Dear colleague,

At low injection in the carrier-storage layer of a conducting IGBT and high injection in its drift region, the density of the electron--hole plasma next to the layer is set by the hole current density in the layer and by the donor dose in its neutral part. I derive this relation for you from the premises listed below, bound its error within the model, and evaluate it for a silicon trench device with a phosphorus storage layer.

\paragraph{Geometry and conventions.}
Follow a hole through an n-channel IGBT in its on-state. It leaves the p-type collector, crosses the n-type drift region of donor density $N_D$, then crosses the n-type storage layer of donor density $N_S>N_D$, and is taken up by the p-type body. Let $x$ increase along this path. The drift region lies at $x<0$, and the neutral part of the storage layer occupies $0<x<W_S$. The plane $x=W_S$ is the edge of the depletion layer of the body junction, so $W_S$ is the neutral width of the layer.

I write $q>0$ for the elementary charge, $n$ and $p$ for the electron and hole densities, $\psi$ for the electrostatic potential, $\mathcal{E}=-d\psi/dx$ for the field, $\varepsilon$ for the permittivity and $V_T=k_BT/q$ for the thermal voltage at temperature $T$. Conventional current densities count as positive along $+x$. Holes moving towards the body give $J_p>0$, and electrons moving from the MOS channel towards the collector give $J_n\ge 0$.

Both current densities are local values in the storage layer, and I treat them as given. In a trench device the layer fills the mesas between the trenches. If the mesas take up a fraction $f$ of the active area $A$ and a hole current $I_p$ passes through them, you should insert $J_p=I_p/(fA)$. Electrons that run along the trench wall and reach the drift region without crossing the neutral layer are not counted in $J_n$.

\paragraph{Premises.}
\begin{enumerate}
\item The state is steady and isothermal, and the flow is one-dimensional in the storage layer and in the plasma adjacent to it.
\item The carriers obey Boltzmann statistics. The donors are fully ionised and uniform on each side of $x=0$. The band gap and the intrinsic density $n_i$ are the same on both sides.
\item The carriers move by drift and diffusion with constant mobilities $\mu_n$ and $\mu_p$. The diffusion coefficients follow from the Einstein relation, $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$.
\item There is no recombination or generation in the storage layer or in the thin space-charge transition at $x=0$.
\item Outside this transition both regions are quasi-neutral: $n=p+N_D$ in the drift region and $n=p+N_S$ in the storage layer.
\item Both quasi-Fermi levels are flat across the transition.
\item The body junction is a perfect sink for holes, $p(W_S)=0$.
\end{enumerate}
I shall add two conditions, low injection in the storage layer and high injection in the drift region, at the points where they are used, and then turn them into inequalities that you can check.

\paragraph{Transport in the layer.}
By premise 3 the current densities are
\begin{equation}
J_p=qD_p\left(\frac{p\,\mathcal{E}}{V_T}-\frac{dp}{dx}\right),\qquad
J_n=qD_n\left(\frac{n\,\mathcal{E}}{V_T}+\frac{dn}{dx}\right).
\label{eq:currents}
\end{equation}
By premises 1 and 4 the continuity equations reduce to $dJ_p/dx=dJ_n/dx=0$, so both are constant through the layer. It is convenient to express them by a density $P$ and a pure number $\theta$,
\begin{equation}
P=\frac{J_pW_S}{qD_p},\qquad \theta=\frac{J_n/D_n}{J_p/D_p}\ge 0 .
\label{eq:defs}
\end{equation}
Equations~\eqref{eq:currents} then read
\begin{equation}
\frac{p\,\mathcal{E}}{V_T}-\frac{dp}{dx}=\frac{P}{W_S},\qquad
\frac{n\,\mathcal{E}}{V_T}+\frac{dn}{dx}=\theta\,\frac{P}{W_S}.
\label{eq:scaled}
\end{equation}
Multiply the second equation by $p$ and the first by $n$, and subtract the first product from the second. The field terms cancel, and the gradient terms combine into the derivative of a product:
\begin{equation}
\frac{d(np)}{dx}=-\frac{P}{W_S}\,(n-\theta p).
\label{eq:product}
\end{equation}
Neutrality was not used in this step, so it holds for any donor profile.

The field follows from adding the two equations~\eqref{eq:scaled}. In the uniform neutral layer $dn/dx=dp/dx$, so the gradients cancel, and $n+p=N_S+2p$. Hence
\begin{equation}
\mathcal{E}=\frac{V_T}{W_S}\,\frac{(1+\theta)P}{N_S+2p}.
\label{eq:field}
\end{equation}
The share of the hole current that this field carries is
\begin{equation}
\frac{q\mu_p\,p\,\mathcal{E}}{J_p}=\frac{(1+\theta)\,p}{N_S+2p}.
\label{eq:share}
\end{equation}

\paragraph{The step at the interface.}
Let $E_i=-q\psi+\text{const}$ be the intrinsic level, and let $F_n$ and $F_p$ be the quasi-Fermi levels. Boltzmann statistics give
\begin{equation}
n=n_i\,e^{(F_n-E_i)/k_BT},\qquad p=n_i\,e^{(E_i-F_p)/k_BT},
\label{eq:boltzmann}
\end{equation}
and therefore
\begin{equation}
np=n_i^2\,e^{(F_n-F_p)/k_BT}.
\label{eq:np}
\end{equation}
The potential has dropped out of the product. By premise 6 the difference $F_n-F_p$ is the same on both sides of the transition, and by premise 2 so is $n_i$. The product $np$ is thus continuous, although $n$ and $p$ each change abruptly.

Call the hole density on the drift side $p_d$ and that on the storage side $p_S$. The first is the plasma density we are after. Premise 5 supplies the electron density on each side, and continuity of $np$ becomes
\begin{equation}
p_d\,(p_d+N_D)=p_S\,(p_S+N_S).
\label{eq:match}
\end{equation}
Since $N_S>N_D$, this requires $p_d>p_S$. By Eq.~\eqref{eq:boltzmann} with flat levels, the potential rises from the drift side to the storage side by
\begin{equation}
\Delta\psi=V_T\ln\frac{p_d}{p_S}=V_T\ln\frac{p_S+N_S}{p_d+N_D}.
\label{eq:step}
\end{equation}
A hole must climb the energy $q\,\Delta\psi$ to enter the layer.

\paragraph{The plasma density.}
I now impose low injection in the layer, in the form $(1+\theta)p\ll N_S$. The drift share~\eqref{eq:share} is then small, and the first of Eqs.~\eqref{eq:scaled} reduces to $dp/dx=-P/W_S$. Integrating from the sink at $x=W_S$ gives
\begin{equation}
p(x)=P\left(1-\frac{x}{W_S}\right),\qquad p_S=P .
\label{eq:linear}
\end{equation}
So $P$ is the hole density needed at the entrance of the layer to drive the current $J_p$ through it by diffusion.

Low injection also turns the right side of Eq.~\eqref{eq:match} into $p_SN_S=PN_S$. High injection in the drift region, $p_d\gg N_D$, turns the left side into $p_d^2$. Taking the positive root gives the result:
\begin{equation}
p_d\simeq p_0\equiv\sqrt{PN_S}=\sqrt{\frac{J_p\,N_SW_S}{qD_p}} .
\label{eq:result}
\end{equation}

Because $P/N_S=(p_0/N_S)^2$, the two conditions that I imposed can be written in terms of the result itself:
\begin{equation}
N_D\ll p_0,\qquad (1+\theta)\left(\frac{p_0}{N_S}\right)^2\ll 1 .
\label{eq:range}
\end{equation}
The plasma density must therefore lie between the two dopings. It would reach $N_D$ and $N_S$, according to Eq.~\eqref{eq:result}, at the hole current densities
\begin{equation}
J_1=\frac{qD_pN_D^2}{N_SW_S},\qquad J_2=\frac{qD_pN_S}{W_S},
\label{eq:window}
\end{equation}
and the conditions~\eqref{eq:range} are equivalent to $\sqrt{J_p/J_1}\gg1$ and $(1+\theta)J_p/J_2\ll1$.

In this range the plasma density is the geometric mean of $P$ and $N_S$. The doping step raises it above the density at the entrance of the layer by the factor
\begin{equation}
\frac{p_d}{p_S}\simeq\frac{N_S}{p_0}=\sqrt{\frac{J_2}{J_p}} ,
\label{eq:gain}
\end{equation}
and the barrier is $\Delta\psi\simeq V_T\ln(N_S/p_0)$. This is the enhancement. The current fixes $p_S$, the donors fix the electron density in the layer, and the drift region has to match their product with two nearly equal densities.

The conductivity $\sigma=q(\mu_nn+\mu_pp)$ of the adjacent drift material rises with the plasma density. Relative to its value $\sigma_0=q\mu_nN_D$ without injection it is
\begin{equation}
\frac{\sigma}{\sigma_0}=1+\left(1+\frac{D_p}{D_n}\right)\frac{p_d}{N_D}.
\label{eq:sigma}
\end{equation}
At fixed $J_p$ and within the range~\eqref{eq:range}, doubling $N_SW_S$ multiplies both $p_d$ and the excess conductivity $\sigma-\sigma_0$ by $\sqrt2$. If you plot $p_d^2$ against $J_p$, Eq.~\eqref{eq:result} predicts a straight line of slope $N_SW_S/(qD_p)$.

\paragraph{The layer at any injection level.}
To find the error of Eq.~\eqref{eq:result}, I drop both injection conditions and keep premises 1 to 7. Define
\begin{equation}
s=\frac{p}{N_S},\quad \xi=\frac{x}{W_S},\quad u=\frac{p_S}{N_S},\quad
j=\frac{P}{N_S}=\frac{J_p}{J_2},\quad a=1-\theta ,
\label{eq:variables}
\end{equation}
so that $a\le1$ and $j=(p_0/N_S)^2$. In the layer $np=N_S^2\,s(1+s)$ and $n-\theta p=N_S(1+as)$. Equation~\eqref{eq:product} becomes
\begin{equation}
\frac{ds}{d\xi}=-j\,\frac{1+as}{1+2s},\qquad s(1)=0 .
\label{eq:ode}
\end{equation}
Going back from the sink towards the interface, $s$ grows as long as $1+as$ is positive. For $a\ge0$ this factor is at least one. For $a<0$ its zero, $s=-1/a$, is a constant solution of the differential equation, which our solution cannot reach because solutions are unique. Thus $1+as>0$ throughout the layer, and we may separate the variables:
\begin{equation}
j=\int_0^u\frac{1+2s}{1+as}\,ds .
\label{eq:integral}
\end{equation}
For $a\ne0$ the integrand equals $2/a-(2-a)/[a(1+as)]$, which gives
\begin{equation}
j=\frac{2u}{a}-\frac{2-a}{a^2}\,\ln(1+au).
\label{eq:closed}
\end{equation}
For $a=0$ the integral is $j=u(1+u)$. The integrand is positive, so each $j$ determines a single $u$. The positive root of the quadratic~\eqref{eq:match} then gives the plasma density,
\begin{equation}
p_d=\sqrt{N_S^2\,u(1+u)+\frac{N_D^2}{4}}-\frac{N_D}{2}.
\label{eq:full}
\end{equation}
I shall call Eqs.~\eqref{eq:closed} and~\eqref{eq:full} the full solution of the model.

\paragraph{A bound on the error.}
Since $a\le1$, the integrand of Eq.~\eqref{eq:integral} is at least one, and therefore $u\le j$. By the mean value theorem for integrals, with the positive weight $1+2s$, there is a value $\bar s$ between $0$ and $u$ for which
\begin{equation}
j=\frac{1}{1+a\bar s}\int_0^u(1+2s)\,ds=\frac{u(1+u)}{1+a\bar s}.
\label{eq:mean}
\end{equation}
Multiply by $N_S^2(1+a\bar s)$ and use Eq.~\eqref{eq:match} and $N_S^2j=p_0^2$:
\begin{equation}
p_d\,(p_d+N_D)=p_0^2\,(1+a\bar s),\qquad 0\le\bar s\le j .
\label{eq:sandwich}
\end{equation}
For $\theta=1$ the right side is $p_0^2$ at any injection level.

The left side lies between $p_d^2$ and $(p_d+N_D/2)^2$. Hence $p_d$ lies below $p_0\sqrt{1+a\bar s}$, by no more than $N_D/2$. For every $y>-1$ we also have $|\sqrt{1+y}-1|=|y|/(\sqrt{1+y}+1)\le|y|$. Setting $y=a\bar s$ and adding the two deviations gives
\begin{equation}
\left|\frac{p_d}{p_0}-1\right|\le|1-\theta|\left(\frac{p_0}{N_S}\right)^2+\frac{N_D}{2p_0}.
\label{eq:bound}
\end{equation}
As $|1-\theta|\le1+\theta$, both terms are small under the conditions~\eqref{eq:range}. This proves Eq.~\eqref{eq:result} in that range.

The signs of the leading corrections follow from an expansion. For small $s$ the integrand of Eq.~\eqref{eq:integral} is $1+(1+\theta)s+O(s^2)$, so $j=u+(1+\theta)u^2/2+O(u^3)$. Inverting the series gives
\begin{equation}
u=j-\frac{1+\theta}{2}\,j^2+O(j^3),\qquad
u(1+u)=j+\frac{1-\theta}{2}\,j^2+O(j^3).
\label{eq:series}
\end{equation}
Two effects oppose each other here. The field helps the holes across the layer and lowers $p_S$ below $P$, while the electrons that neutralise those holes raise $n$ above $N_S$. Inserting the second series in Eq.~\eqref{eq:full} and keeping first order in $j$ and in $N_D/p_0$, we obtain
\begin{equation}
\frac{p_d}{p_0}\simeq1+\frac{1-\theta}{4}\left(\frac{p_0}{N_S}\right)^2-\frac{N_D}{2p_0}.
\label{eq:first}
\end{equation}

\paragraph{Consistency of the premises.}
The solution lets you check premises 4, 5 and 6, by evaluating with it the terms that they set to zero.

For recombination, suppose that holes in the layer had a lifetime $\tau$ and were lost at the rate $p/\tau$ per unit volume. Equation~\eqref{eq:ode} gives $|ds/d\xi|\le j$, so the hole density nowhere exceeds the straight line~\eqref{eq:linear}. The fraction of the hole current lost in the layer is then
\begin{equation}
\frac{q}{J_p\tau}\int_0^{W_S}p\,dx\le\frac{qPW_S}{2J_p\tau}=\frac{W_S^2}{2D_p\tau}.
\label{eq:loss}
\end{equation}
Premise 4 is consistent in the layer when $W_S$ is short compared with the diffusion length $\sqrt{D_p\tau}$.

For neutrality, Gauss's law assigns to the field~\eqref{eq:field} the charge density $\rho=\varepsilon\,d\mathcal{E}/dx$. In the scaled variables $\mathcal{E}=(V_T/W_S)(1+\theta)j/(1+2s)$. Differentiating with the help of Eq.~\eqref{eq:ode} gives
\begin{equation}
\frac{\rho}{qN_S}=2(1+\theta)j^2\,\frac{L_S^2}{W_S^2}\,\frac{1+as}{(1+2s)^3}
\le2(1+\theta)j^2\,\frac{L_S^2}{W_S^2},
\label{eq:charge}
\end{equation}
where $L_S=\sqrt{\varepsilon V_T/(qN_S)}$ is the Debye length of the layer. Premise 5 is consistent in the layer when the right side is small compared with $u$, the scaled density of the injected carriers.

For the flatness of the levels, insert Eq.~\eqref{eq:boltzmann} in Eq.~\eqref{eq:currents} and use $dE_i/dx=q\mathcal{E}$. The field terms cancel, leaving
\begin{equation}
J_p=\mu_p\,p\,\frac{dF_p}{dx},\qquad J_n=\mu_n\,n\,\frac{dF_n}{dx}.
\label{eq:slopes}
\end{equation}
Give the transition a width $\delta$, and take the densities within it to lie between their values on the two sides. Then $p\ge p_S$ and $n\ge p_d+N_D$ there. Integrating Eqs.~\eqref{eq:slopes} across the transition bounds the changes of the two levels:
\begin{equation}
0\le\frac{\Delta F_p}{k_BT}\le\frac{\delta}{W_S}\,\frac{P}{p_S},\qquad
0\le\frac{\Delta F_n}{k_BT}\le\theta\,\frac{\delta}{W_S}\,\frac{P}{p_d+N_D}.
\label{eq:flat}
\end{equation}
Neither change is negative, so $(F_n-F_p)/k_BT$ changes by no more than the larger of the two bounds, which I call $\eta$. By Eq.~\eqref{eq:np}, the values of $\sqrt{np}$ on the two sides then differ by a factor of at most $e^{\eta/2}$. At low injection, with $\theta$ of order one or less, premise 6 is thus consistent when $\delta\ll W_S$. The scale for $\delta$ is set by $L_S$ and by the Debye length of the plasma, $L_d=\sqrt{\varepsilon V_T/[q(2p_d+N_D)]}$.

\paragraph{A graded layer and a narrowed gap.}
Two parts of premise 2 can be relaxed with the equations already at hand. First let the donor density in the layer be a function $N(x)$, with the layer quasi-neutral and $(1+\theta)p\ll N(x)$ throughout. Then $n-\theta p\simeq N(x)$ in Eq.~\eqref{eq:product}. Integrate that equation from the interface to the sink, where $np=0$, and use the continuity of $np$ and high injection on the drift side:
\begin{equation}
p_d^2\simeq\frac{J_p}{qD_p}\int_0^{W_S}N(x)\,dx .
\label{eq:dose}
\end{equation}
The product $N_SW_S$ is replaced by the donor dose in the neutral layer. Profiles of equal dose that meet these conditions give the same plasma density.

Next let the gap of a uniform layer be smaller than that of the drift region by $\Delta E_g$, with unchanged effective densities of states. Then $n_i^2$ in the layer is larger by the factor $e^{\Delta E_g/k_BT}$. By Eq.~\eqref{eq:np}, flat levels now make $np/n_i^2$ continuous, so the right side of Eq.~\eqref{eq:match} acquires the factor $e^{-\Delta E_g/k_BT}$. Transport inside the uniform layer is unchanged, and the plasma density~\eqref{eq:result} is multiplied by $e^{-\Delta E_g/2k_BT}$.

\paragraph{Numerical illustration.}
Take a model silicon trench IGBT of the $1.2$~kV class at $300$~K, with a uniform phosphorus storage layer and $\Delta E_g=0$. I assume a drift doping $N_D=1.0 \times 10^{14}\,\mathrm{cm^{-3}}$, a phosphorus density $N_S=5.0 \times 10^{16}\,\mathrm{cm^{-3}}$ and a neutral width $W_S=2\,\mu\mathrm{m}$. I also assume the diffusion coefficients $D_p=10\,\mathrm{cm^2/s}$ and $D_n=25\,\mathrm{cm^2/s}$. The results below belong to this model. Let the local current densities in the mesa be $J_p=40\,\mathrm{A/cm^2}$ and $J_n=60\,\mathrm{A/cm^2}$, so that $\theta=0.60$.

Equation~\eqref{eq:window} gives $J_1=0.0016\,\mathrm{A/cm^2}$ and $J_2=401\,\mathrm{A/cm^2}$, and our hole current lies between them. Diffusion through the layer calls for $P=4.99 \times 10^{15}\,\mathrm{cm^{-3}}$, which corresponds to $j=0.0999$. The plasma density from Eq.~\eqref{eq:result} is
\begin{equation}
p_0=1.58 \times 10^{16}\,\mathrm{cm^{-3}},
\label{eq:number}
\end{equation}
which is $158$ times the drift doping and $0.316$ times the storage doping.

Equation~\eqref{eq:bound} guarantees that the full solution differs from this by no more than $4.3$\,\%. Solving Eq.~\eqref{eq:closed} gives $p_S=4.65 \times 10^{15}\,\mathrm{cm^{-3}}$, and Eq.~\eqref{eq:full} then gives $p_d=1.59 \times 10^{16}\,\mathrm{cm^{-3}}$. This is $0.63$\,\% above $p_0$, against $0.68$\,\% from the first-order formula~\eqref{eq:first}. If all the electrons bypassed the layer along the trench wall, so that $\theta=0$ at the same $J_p$, the full solution would be $1.61 \times 10^{16}\,\mathrm{cm^{-3}}$, higher by $1.4$\,\%.

For the consistency checks I use the static dielectric constant of silicon, $11.7$ (compiled value, Ioffe Institute). The Debye lengths are $L_S=18.3$~nm and $L_d=22.9$~nm. By Eq.~\eqref{eq:charge} the net charge in the layer is at most $2.7 \times 10^{-6}$ of the donor charge, far below $u=0.0931$. With an assumed lifetime $\tau=1\,\mu\mathrm{s}$, Eq.~\eqref{eq:loss} limits the loss of hole current to $0.20$\,\%. With an assumed transition width $\delta=100$~nm, more than twice $L_S+L_d$, Eq.~\eqref{eq:flat} limits the changes of $F_p$ and $F_n$ to $0.054\,k_BT$ and $0.0094\,k_BT$. The values of $\sqrt{np}$ on the two sides then differ by at most $2.7$\,\%.

In the full solution the doping step presents a barrier $\Delta\psi=31.8$~mV to the holes. It holds the plasma at $3.42$ times the hole density at the entrance of the layer, where the limiting form~\eqref{eq:gain} gives $3.16$. By Eq.~\eqref{eq:sigma}, the drift material next to the storage layer then conducts $224$ times as well as it does without injection.

The plasma density $p_d$ of the full solution follows the square-root law $p_0$ as long as it lies well between the two dopings, falling below the law near $N_D$ and rising above it near $N_S$. The figure shows both against $J_p$, with $\theta=0.60$ held fixed and the other parameters as above. The hole density $p_S$ at the entrance of the layer lies far below $p_d$ at small currents and approaches it once $J_p$ exceeds $J_2=401\,\mathrm{A/cm^2}$, so the enhancement by the doping step fades there.

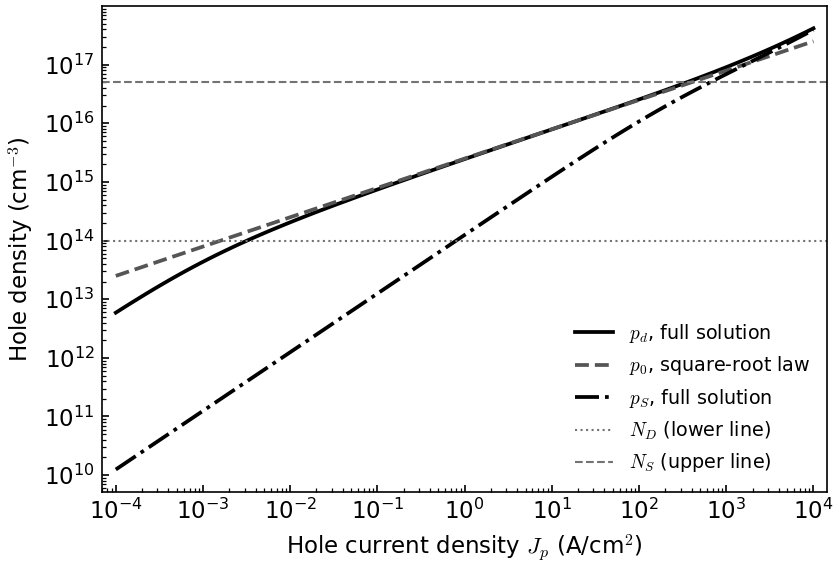

